An extra electron in a crystal can be loosely held by a single foreign atom, a donor. In some crystals with two kinds of site, A and B, it can be held in three different wave patterns of exactly equal energy. What keeps the three together?

Take the simplest model of such a crystal: the electron's wave lives only on the A sites, and the donor sits on a B site. Its four nearest neighbours, all A sites, form a tetrahedron. On each of them the three waves are equally strong and differ only in sign. Now disturb the neighbours one at a time, giving each a small extra energy $w$, and follow the three energies, leaving the electron's spin aside.

The vertical scale counts in units of $w\Omega F_1^2$. Here $\Omega$ is the volume of the crystal's smallest repeating cell and $F_1^2$ the smoothed density of the electron at the neighbours, so $\Omega F_1^2$ is the chance of finding it on one given neighbour in any of the three original waves.

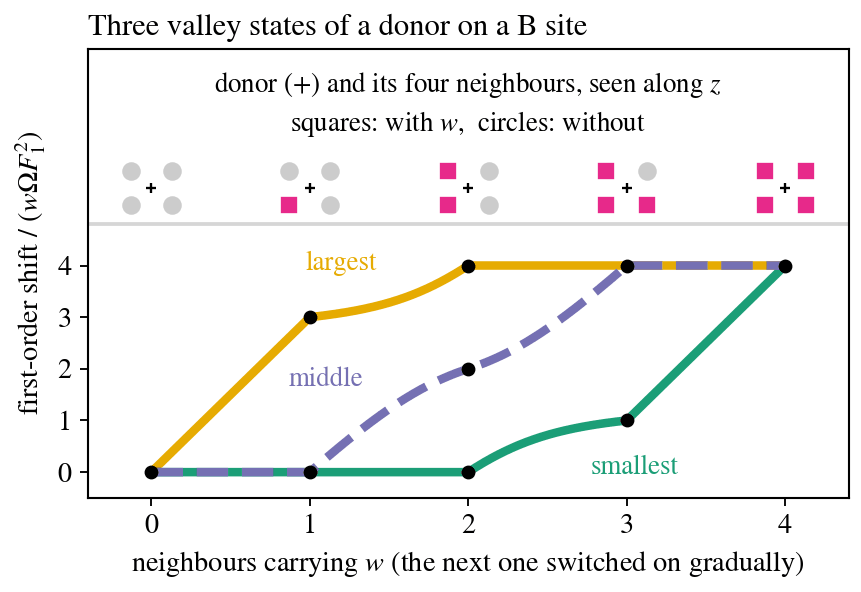

**The first neighbour** sends one line up and leaves two on the floor. The three waves can be remixed so that one mixture gathers all the strength on the disturbed atom, while the other two vanish there. One mixture pays the whole bill: three units.

**The second neighbour** adds another three units, but they are shared. Add the heights of the three dots above 2 and you recover the total of six. The green line has still not moved, because one mixture can avoid two atoms at once.

**The third neighbour** shows avoidance of another kind. The yellow line is now flat: its mixture is already absent from both remaining atoms, so disturbing them costs it nothing. The green line, meanwhile, leaves the floor. No mixture of three waves can avoid three corners of this tetrahedron.

**The fourth neighbour** acts on the green line alone, which climbs as steeply as the yellow one did at the start. It arrives exactly where the other two are waiting. Twelve units have been paid in all, split equally.

So the three energies agree at both ends of the figure, and for the same reason: there the four neighbours are all alike. The donor's surroundings then look the same after certain turns. A third of a turn carries the waves into one another, so none is favoured. A half-turn reverses two waves and spares the third, a different one for each axis, so combining them gains or costs nothing. Equal energies do not need an untouched electron; a balanced disturbance will do.

The last green stretch also tells how good the balance must be. Suppose the fourth neighbour carries only 90% of $w$. Green then stops a tenth of a step early, on a slope of three, and one energy stands apart from the other two by 0.3 units. The gap grows in direct proportion to the mismatch, so even a slight inequality among the four atoms separates the trio.